\section*{Why does the 0--0/0--1 photoluminescence ratio count coherent molecules, and does it still do so in a disordered H-aggregate?}

I am trying to understand the ratio rule $I_{00}/I_{01}=N/S$ for a J-aggregate of $N$ molecules with Huang--Rhys factor $S$. Why should it survive at arbitrary intermolecular coupling, where I cannot write down the emitting state? And where does the replacement of $N$ by $N_{\mathrm{coh}}=(4\pi\hbar\omega_c/k_BT)^{d/2}$ at finite temperature come from? My own case is a $\pi$-stack of P3HT segments, which I model as a disordered H-aggregate. What does its 0--0 line do on heating, and may I read a coherence number from the ratio?

\section*{Answer}

You do not need the whole emitting state. In an ordered J-aggregate at $T=0$ the 0--1 line leaves its quantum in the uniform vibrational mode, and that mode is a displaced oscillator with Huang--Rhys factor $S/N$ whatever the coupling. The thermal formula needs further premises. In an H-aggregate the ratio measures a sum with alternating signs, which is not the coherence number. Here is the derivation of each statement.

\subsection*{Premises and conventions}

\textbf{(P1) Hamiltonian.} There are $N=L^d$ molecules at the sites $\mathbf r_n$ of a $d$-dimensional hypercubic lattice with spacing $a$ and periodic boundaries; $L$ is even and at least 4. Each molecule has one electronic excitation and one harmonic vibration of quantum $\hbar\omega_0$, with annihilation operator $b_n$. In the electronic ground state $|g\rangle$ the Hamiltonian is $\hbar\omega_0\sum_n b_n^\dagger b_n$, with vibrational vacuum $|\mathrm{vac}\rangle$. Let $|n\rangle$ be the electronic state with molecule $n$ excited. With one excitation present, the Frenkel--Holstein Hamiltonian is
\begin{equation}
\begin{split}
H={}&\sum_n\Delta_n|n\rangle\langle n|+J\sum_{\langle nm\rangle}\bigl(|n\rangle\langle m|+|m\rangle\langle n|\bigr)+\hbar\omega_0\sum_n b_n^\dagger b_n\\
&+\hbar\omega_0\sum_n\bigl[\lambda^2-\lambda(b_n+b_n^\dagger)\bigr]|n\rangle\langle n| .
\end{split}
\label{eq:H}
\end{equation}
The mean molecular 0--0 energy has been subtracted, $\Delta_n$ is a static offset from it, and $\langle nm\rangle$ counts each nearest-neighbour pair once. The displacement is $\lambda>0$, and $S=\lambda^2$. A J-aggregate has $J<0$, an H-aggregate has $J>0$, and ``ordered'' means that all $\Delta_n$ vanish.

\textbf{(P2) Emission.} The transition dipoles are equal, parallel and independent of the nuclear coordinates, and the aggregate is small compared with the wavelength. In units of the molecular dipole, emission is then generated by $D=\sum_n|g\rangle\langle n|$. The 0--$v$ line strength of an emitting state $\Psi$ is the sum over all final states with $v$ vibrational quanta in total,
\begin{equation}
I_{0v}=\sum_{v_1+\dots+v_N=v}\bigl|\langle g;v_1\dots v_N|D|\Psi\rangle\bigr|^2 .
\label{eq:I}
\end{equation}
The spontaneous photon emission rate is proportional to the line strength times the cube of the photon frequency. That cube is divided out of every intensity below.

\textbf{(P3) Populations.} The excitation equilibrates before it emits. At $T=0$ it occupies the lowest eigenstate of $H$. At $T>0$ it is distributed over the lowest band of $N$ states with Boltzmann weights, $\beta=1/k_BT$, and $I_{00}$ and $I_{01}$ denote the weighted averages. We take $k_BT\ll\hbar\omega_0$ and assign no population to states outside this band.

\subsection*{1. Selection rules}

Introduce plane waves for the exciton and for the vibrations,
\begin{equation}
|\mathbf k\rangle=\frac1{\sqrt N}\sum_n e^{i\mathbf k\cdot\mathbf r_n}|n\rangle,\qquad
B_{\mathbf q}^\dagger=\frac1{\sqrt N}\sum_n e^{i\mathbf q\cdot\mathbf r_n}b_n^\dagger ,
\end{equation}
with wave vectors in the first Brillouin zone, spaced by $2\pi/La$ in each direction. Then $D=\sqrt N\,|g\rangle\langle\mathbf k=0|$. The states $B_{\mathbf q}^\dagger|\mathrm{vac}\rangle$ are an orthonormal basis of the one-quantum states, so they may replace the site basis in \eqref{eq:I}. Writing $|0;\mathrm{vac}\rangle$ for the $\mathbf k=0$ exciton with no vibration, we get
\begin{equation}
I_{00}=N\bigl|\langle 0;\mathrm{vac}|\Psi\rangle\bigr|^2,\qquad
I_{01}=N\sum_{\mathbf q}\bigl|\langle 0;\mathrm{vac}|B_{\mathbf q}|\Psi\rangle\bigr|^2 .
\label{eq:Ik}
\end{equation}

In the ordered aggregate $H$ commutes with the lattice translations that move exciton and vibrations together. Its eigenstates can therefore be labelled by a total wave vector $\mathbf K$, and the lowest band consists of the lowest state $\Psi_{\mathbf K}$ for each $\mathbf K$. The state $|0;\mathrm{vac}\rangle$ has total wave vector zero, and $B_{\mathbf q}^\dagger|0;\mathrm{vac}\rangle$ has total wave vector $\mathbf q$. States of different total wave vector are orthogonal, so
\begin{equation}
I_{00}(\mathbf K)=0\quad(\mathbf K\neq0),\qquad
I_{01}(\mathbf K)=N\bigl|\langle 0;\mathrm{vac}|B_{\mathbf K}|\Psi_{\mathbf K}\rangle\bigr|^2 .
\label{eq:sel}
\end{equation}
The 0--0 line requires $\mathbf K=0$. The 0--1 line is allowed by symmetry at every $\mathbf K$, because the quantum left behind takes up the wave vector.

\subsection*{2. The uniform mode separates}

Insert $b_n=N^{-1/2}\sum_{\mathbf q}e^{i\mathbf q\cdot\mathbf r_n}B_{\mathbf q}$ into \eqref{eq:H}. The free vibrational energy becomes $\hbar\omega_0\sum_{\mathbf q}B_{\mathbf q}^\dagger B_{\mathbf q}$, and the $\mathbf q=0$ part of the coupling is
\begin{equation}
-\frac{\hbar\omega_0\lambda}{\sqrt N}\,(B_0+B_0^\dagger)\sum_n|n\rangle\langle n| .
\end{equation}
With one excitation present, $\sum_n|n\rangle\langle n|$ is the identity. The uniform mode thus feels the same force wherever the exciton is. Completing the square gives
\begin{equation}
H=\hbar\omega_0\Bigl(B_0^\dagger-\frac{\lambda}{\sqrt N}\Bigr)\Bigl(B_0-\frac{\lambda}{\sqrt N}\Bigr)+H' ,
\end{equation}
where $H'$ contains $J$, the offsets, the other modes and the constant $-\hbar\omega_0S/N$, but neither $B_0$ nor $B_0^\dagger$. The two terms act on different degrees of freedom, so the lowest state of $H$ is the product of their lowest states. The first term is a displaced oscillator, whose lowest state is annihilated by the shifted operator:
\begin{equation}
B_0|\Psi\rangle=\frac{\lambda}{\sqrt N}\,|\Psi\rangle .
\end{equation}
Project this on $\langle 0;\mathrm{vac}|$, take the squared modulus and multiply by $N$. By \eqref{eq:Ik},
\begin{equation}
N\bigl|\langle 0;\mathrm{vac}|B_0|\Psi\rangle\bigr|^2=\frac SN\,I_{00}.
\label{eq:key}
\end{equation}
The left side is the $\mathbf q=0$ term of $I_{01}$. Nothing was assumed here about $J$ or the $\Delta_n$. Since the remaining terms of $I_{01}$ are non-negative, the lowest state obeys $I_{01}\ge(S/N)I_{00}$ for any disorder.

\subsection*{3. The rule at zero temperature}

To combine \eqref{eq:sel} with \eqref{eq:key} we need the wave vector of the lowest state of the ordered aggregate.

\textbf{J-aggregate.} In the basis $|n;v_1\dots v_N\rangle$ the nonzero off-diagonal elements of $H$ are $J$ and $-\hbar\omega_0\lambda\sqrt{v}$ with $v=1,2,\dots$. For $J<0$ all of them are negative. They connect every basis state to every other, since the exciton can hop to any molecule and add or remove quanta there. Moreover $H$ is bounded below and has a discrete spectrum, being a finite set of displaced oscillators plus a bounded hopping term. Under these conditions the Perron--Frobenius theorem says that the lowest state is nondegenerate and that all its amplitudes can be chosen positive.

A translation permutes the basis states, so it cannot multiply a positive vector by any phase other than 1. Hence $\mathbf K=0$. Also $I_{00}=|\sum_n\langle n;\mathrm{vac}|\Psi\rangle|^2$ is the square of a sum of positive numbers and does not vanish. By \eqref{eq:sel} the $\mathbf q=0$ term is the whole of $I_{01}$, and \eqref{eq:key} becomes the ratio rule
\begin{equation}
\boxed{\frac{I_{00}}{I_{01}}=\frac NS}\qquad(\text{ordered},\ T=0,\ \text{any } J<0).
\label{eq:rule}
\end{equation}
All the dependence on $J$ sits in the amplitude $\langle 0;\mathrm{vac}|\Psi\rangle$, which is common to both lines and cancels.

\textbf{H-aggregate.} Because $L$ is even, the sites can be given signs $s_n=\pm1$ that alternate between neighbours. The unitary operator $U=\sum_n s_n|n\rangle\langle n|$ reverses every hopping term and leaves the rest of \eqref{eq:H} unchanged:
\begin{equation}
U\,H(J)\,U=H(-J).
\label{eq:U}
\end{equation}
The lowest state for $J>0$ is therefore $U$ times the positive state just found. A translation by one site reverses every $s_n$, so this state has $\mathbf K=\mathbf Q=(\pi/a)(1,\dots,1)$. By \eqref{eq:sel},
\begin{equation}
\boxed{I_{00}=0}\qquad(\text{ordered},\ T=0,\ \text{any } J>0).
\end{equation}

\subsection*{4. The ordered J-aggregate at finite temperature}

Let $E_{\mathbf K}$ be the energy of $\Psi_{\mathbf K}$ above the band bottom, and let $Z=\sum_{\mathbf K}e^{-\beta E_{\mathbf K}}$. By \eqref{eq:sel} the averaged 0--0 strength is $I_{00}(0)/Z$, whereas the averaged 0--1 strength is $\sum_{\mathbf K}e^{-\beta E_{\mathbf K}}I_{01}(\mathbf K)/Z$. Dividing, and using \eqref{eq:rule} for the state at $\mathbf K=0$, gives
\begin{equation}
\frac{I_{00}}{I_{01}}=\frac1S\,\frac{N}{\sum_{\mathbf K}f_{\mathbf K}\,e^{-\beta E_{\mathbf K}}},\qquad
f_{\mathbf K}=\frac{I_{01}(\mathbf K)}{I_{01}(0)} .
\label{eq:thermal}
\end{equation}

Symmetry does not fix $f_{\mathbf K}$, as first-order perturbation theory in $\lambda$ shows. The free exciton has energy $\epsilon_{\mathbf k}=2J\sum_{i=1}^d\cos k_ia$. The coupling connects $|\mathbf K;\mathrm{vac}\rangle$ to $B_{\mathbf K}^\dagger|0;\mathrm{vac}\rangle$ with matrix element $-\hbar\omega_0\lambda/\sqrt N$, and the energy denominator is $\epsilon_{\mathbf K}-\epsilon_0-\hbar\omega_0$. Their quotient is the amplitude in \eqref{eq:sel}, so for $\epsilon_{\mathbf K}-\epsilon_0<\hbar\omega_0$ and $S\to0$,
\begin{equation}
f_{\mathbf K}=\Bigl(1-\frac{\epsilon_{\mathbf K}-\epsilon_0}{\hbar\omega_0}\Bigr)^{-2}.
\end{equation}
This tends to 1 for states whose energy above the band bottom is small compared with $\hbar\omega_0$. The thermal formula you quote needs that behaviour as a premise.

\textbf{(P4) Parabolic band with uniform sideband strength.} Over the thermally occupied states, $f_{\mathbf K}=1$ and $E_{\mathbf K}=\hbar\omega_c(Ka)^2$. Here $\omega_c$ describes the curvature of the band of $H$, vibrational dressing included.

Equation \eqref{eq:thermal} now reads $I_{00}/I_{01}=N/(SZ)$. Put $\gamma=\hbar\omega_c/k_BT$ and $u=K_ia$. The sum $Z$ factorises into $d$ sums of $e^{-\gamma u^2}$ over points spaced by $2\pi/L$. We take the Gaussian to be wide compared with this spacing and narrow compared with the zone,
\begin{equation}
\frac{2\pi}{L}\ll\gamma^{-1/2}\ll\pi .
\label{eq:window}
\end{equation}
The first inequality turns each sum into an integral, and the second extends its limits to infinity:
\begin{equation}
Z=\Bigl(\frac{L}{2\pi}\int_{-\infty}^{\infty}e^{-\gamma u^2}\,du\Bigr)^d=\frac{N}{(4\pi\gamma)^{d/2}} .
\label{eq:Z}
\end{equation}

\subsection*{5. Why $N/Z$ is a coherence number}

Form one band state per site, $|w_n\rangle=N^{-1/2}\sum_{\mathbf K}e^{-i\mathbf K\cdot\mathbf r_n}|\Psi_{\mathbf K}\rangle$. In this basis the thermal density matrix is
\begin{equation}
\rho_{nm}=\frac1{NZ}\sum_{\mathbf K}e^{-\beta E_{\mathbf K}}\,e^{i\mathbf K\cdot(\mathbf r_n-\mathbf r_m)} .
\label{eq:rho}
\end{equation}
Define the coherence number, without reference to any spectrum, as
\begin{equation}
N_{\mathrm{coh}}=\sum_{n,m}|\rho_{nm}| .
\label{eq:Ncoh}
\end{equation}
It equals 1 for a diagonal density matrix and $N$ for a pure state with equal weight on all sites. It cannot be less than 1, because the diagonal terms alone sum to 1.

Under (P4) and \eqref{eq:window}, the sum \eqref{eq:rho} is the Fourier transform of a Gaussian,
\begin{equation}
\rho_{nm}=\frac1N\exp\Bigl(-\frac{|\mathbf r_n-\mathbf r_m|^2}{4\gamma a^2}\Bigr),
\end{equation}
where the distance is the shortest one on the periodic lattice. These elements are positive, so the modulus in \eqref{eq:Ncoh} can be dropped. Summing \eqref{eq:rho} over $n$ and $m$ then picks out $\mathbf K=0$ with a factor $N^2$, which gives $N_{\mathrm{coh}}=N/Z$. With \eqref{eq:Z},
\begin{equation}
\boxed{\frac{I_{00}}{I_{01}}=\frac{N_{\mathrm{coh}}}{S},\qquad
N_{\mathrm{coh}}=\Bigl(\frac{4\pi\hbar\omega_c}{k_BT}\Bigr)^{d/2}}
\label{eq:main}
\end{equation}
for an ordered J-aggregate under (P1)--(P4) and \eqref{eq:window}. The size of the aggregate has dropped out. If instead $T\to0$ at fixed $L$, the sum $Z$ tends to 1 and \eqref{eq:rule} is recovered.

\subsection*{6. Disorder, and either sign of $J$}

With disorder there is no wave vector to label the states, so we replace (P4) by another premise.

\textbf{(P5) Narrow band.} Both $|J|$ and $|\Delta_n|$ are small compared with $\hbar\omega_0$. We keep energies to first order and states to zeroth order in them.

For $J=\Delta_n=0$ the lowest level is $N$-fold degenerate. Its states $|w_n\rangle$ have the exciton on molecule $n$, that molecule in its displaced vibrational ground state, and all others in their undisplaced ground states. The displaced state is a coherent state, with amplitude $e^{-S/2}\lambda^v/\sqrt{v!}$ on $v$ undisplaced quanta. A hop changes the displacement of two molecules and so brings two overlaps $e^{-S/2}$. Degenerate perturbation theory therefore gives eigenstates $\sum_nc_n|w_n\rangle$, where $c$ is a normalised eigenvector of the $N\times N$ matrix
\begin{equation}
h_{nm}=\Delta_n\delta_{nm}+\tilde J A_{nm},\qquad \tilde J=Je^{-S}.
\label{eq:h}
\end{equation}
Here $A_{nm}$ is 1 for nearest neighbours and 0 otherwise.

Now apply \eqref{eq:I}. Every site emits into the same vibrationless final state, so those amplitudes add. A final state with one quantum on molecule $m$ is reached from $|w_m\rangle$ alone, with amplitude $\lambda e^{-S/2}c_m$, so there the probabilities add:
\begin{equation}
I_{00}=e^{-S}\Bigl|\sum_nc_n\Bigr|^2,\qquad
I_{01}=Se^{-S}\sum_m|c_m|^2=Se^{-S}.
\label{eq:narrow}
\end{equation}
The sideband has the same strength for every state. For the ordered J-aggregate this proves $f_{\mathbf K}=1$ under (P5), and expanding the band $2\tilde J\sum_i\cos K_ia$ about its minimum gives $\hbar\omega_c=|J|e^{-S}$.

The thermal average of $c_nc_m^*$ is $\rho_{nm}$, so for any offsets
\begin{equation}
\frac{I_{00}}{I_{01}}=\frac1S\sum_{n,m}\rho_{nm},\qquad
\rho=\frac{e^{-\beta h}}{\operatorname{Tr}e^{-\beta h}} .
\label{eq:general}
\end{equation}
For $J<0$, adding a large enough multiple of the identity to $-\beta h$ makes all its elements non-negative without changing $\rho$. The exponential series then shows that every $\rho_{nm}$ is positive, the lattice being connected. Thus $I_{00}/I_{01}=N_{\mathrm{coh}}/S$ holds for the disordered J-aggregate too, with $N_{\mathrm{coh}}$ from \eqref{eq:Ncoh}.

For $J>0$, the transformation \eqref{eq:U} gives $\rho_{nm}(J)=s_ns_m\,\rho_{nm}(-J)$. The H-aggregate has the same coherence number as the J-aggregate with the same offsets and the same $|J|$, but its ratio is
\begin{equation}
\frac{I_{00}}{I_{01}}=\frac1S\sum_{n,m}s_ns_m|\rho_{nm}|<\frac{N_{\mathrm{coh}}}{S} .
\label{eq:signed}
\end{equation}

\subsection*{7. Two sources of the 0--0 line in an H-aggregate}

\textbf{Heat.} Without disorder the $\mathbf K=0$ state lies at the top of the band, $W=4d\tilde J$ above the bottom at $\mathbf Q$. By \eqref{eq:rho}, $\sum_{nm}\rho_{nm}$ is $N$ times its population $e^{-\beta W}/Z$. Reversing $J$ leaves $Z$ and $N_{\mathrm{coh}}$ unchanged, so $N_{\mathrm{coh}}=N/Z$ still holds, and
\begin{equation}
\frac{I_{00}}{I_{01}}=\frac{N_{\mathrm{coh}}}{S}\,e^{-W/k_BT},\qquad
Z=\sum_{\mathbf K}\exp\Bigl[-2\beta\tilde J\sum_{i=1}^d(1+\cos K_ia)\Bigr].
\label{eq:activated}
\end{equation}
The 0--0 line is thermally activated, with the dressed bandwidth in the exponent.

\textbf{Disorder.} Sum the eigenvalue equation $\sum_mh_{nm}c_m=Ec_n$ over $n$. Each site has $2d$ neighbours, so
\begin{equation}
(2d\tilde J-E)\sum_nc_n=-\sum_n\Delta_nc_n .
\end{equation}
Take offsets that are small compared with the gap above the lowest level of the ordered aggregate. To leading order we may put $E=-2d\tilde J$ on the left and $c_n=s_n/\sqrt N$ on the right. Equation \eqref{eq:narrow} then gives, at $T=0$,
\begin{equation}
\frac{I_{00}}{I_{01}}=\frac{\bigl(\sum_ns_n\Delta_n\bigr)^2}{SNW^2} .
\end{equation}
For an ensemble of equally excited aggregates the ratios may be averaged, since all have the same $I_{01}$. If the offsets are independent, with zero mean and variance $\sigma^2$, the cross terms vanish and the average is $\sigma^2/(SW^2)$. Disorder thus leaves a 0--0 line at zero temperature.

\subsection*{8. A model of your P3HT stack}

Take a periodic stack with $d=1$ and $N=6$, each site standing for one polymer segment. All its parameters are assumed, so the results belong to this model and not to the material: $\hbar\omega_0=180$ meV, $S=1$, $J=+20$ meV, and one set of offsets
\begin{equation}
(\Delta_1,\dots,\Delta_6)=(10,\ -5,\ 5,\ -10,\ -5,\ 5)\ \text{meV}.
\end{equation}
We evaluate the model in the limit (P5). The ratios treated as small are $J/\hbar\omega_0=0.11$, $\max|\Delta_n|/\hbar\omega_0=0.056$ and, at the highest temperature used, $k_BT/\hbar\omega_0=0.14$. The dressed coupling is $\tilde J=7.36$ meV and the bandwidth is $W=29.4$ meV.

The ordered columns below follow from \eqref{eq:activated}. The disordered columns follow from the full matrix \eqref{eq:h} through \eqref{eq:general} and \eqref{eq:Ncoh}, with no expansion in $\Delta_n/\tilde J$. At $T=0$, $\rho$ is the projector on the lowest eigenvector.

\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{ordered} & \multicolumn{2}{c}{disordered}\\
$T$ (K) & $I_{00}/I_{01}$ & $N_{\mathrm{coh}}$ & $I_{00}/I_{01}$ & $N_{\mathrm{coh}}$\\
\hline
0 & 0 & 6 & 0.052 & 4.39\\
50 & 0.005 & 4.36 & 0.067 & 3.72\\
100 & 0.097 & 2.94 & 0.146 & 2.77\\
200 & 0.358 & 1.97 & 0.373 & 1.94\\
300 & 0.523 & 1.63 & 0.529 & 1.62\\
\hline
\end{tabular}
\end{center}

In the disordered stack the ratio starts from the value 0.052 set by the offsets and rises to 0.529 at 300 K, while the coherence number falls from 4.39 to 1.62. Reading $SI_{00}/I_{01}$ as a coherence number would give values below 1 in every row, and a trend opposite to the true one. With the sign of $J$ reversed and the same offsets, the last column would be unchanged and would equal $SI_{00}/I_{01}$. For the H-aggregate the ratio gives the alternating sum \eqref{eq:signed}, which in this stack grows as the coherence number falls.

The curves of $N_{\mathrm{coh}}$ and $SI_{00}/I_{01}$ approach 1 from opposite sides on heating, the first from above and the second from below. They are plotted against temperature on a logarithmic vertical axis for the stack with $N=6$, $J=+20$ meV and $S=1$, with and without the offsets. The offsets hardly matter at 300 K, but on cooling the ordered ratio drops steeply, while the disordered one levels off towards 0.052.

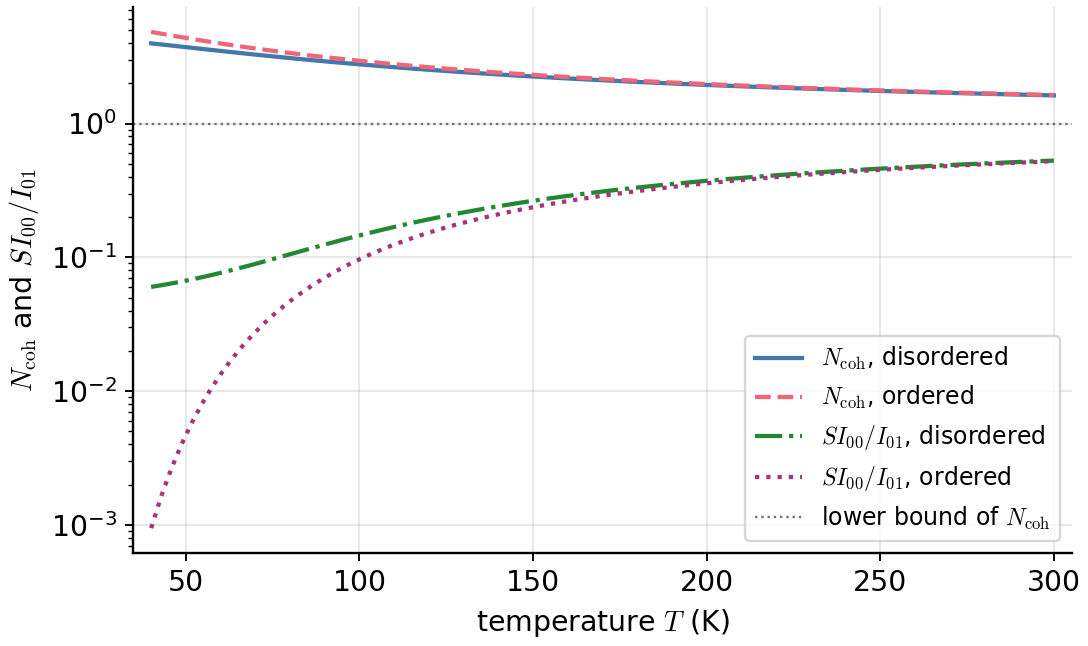

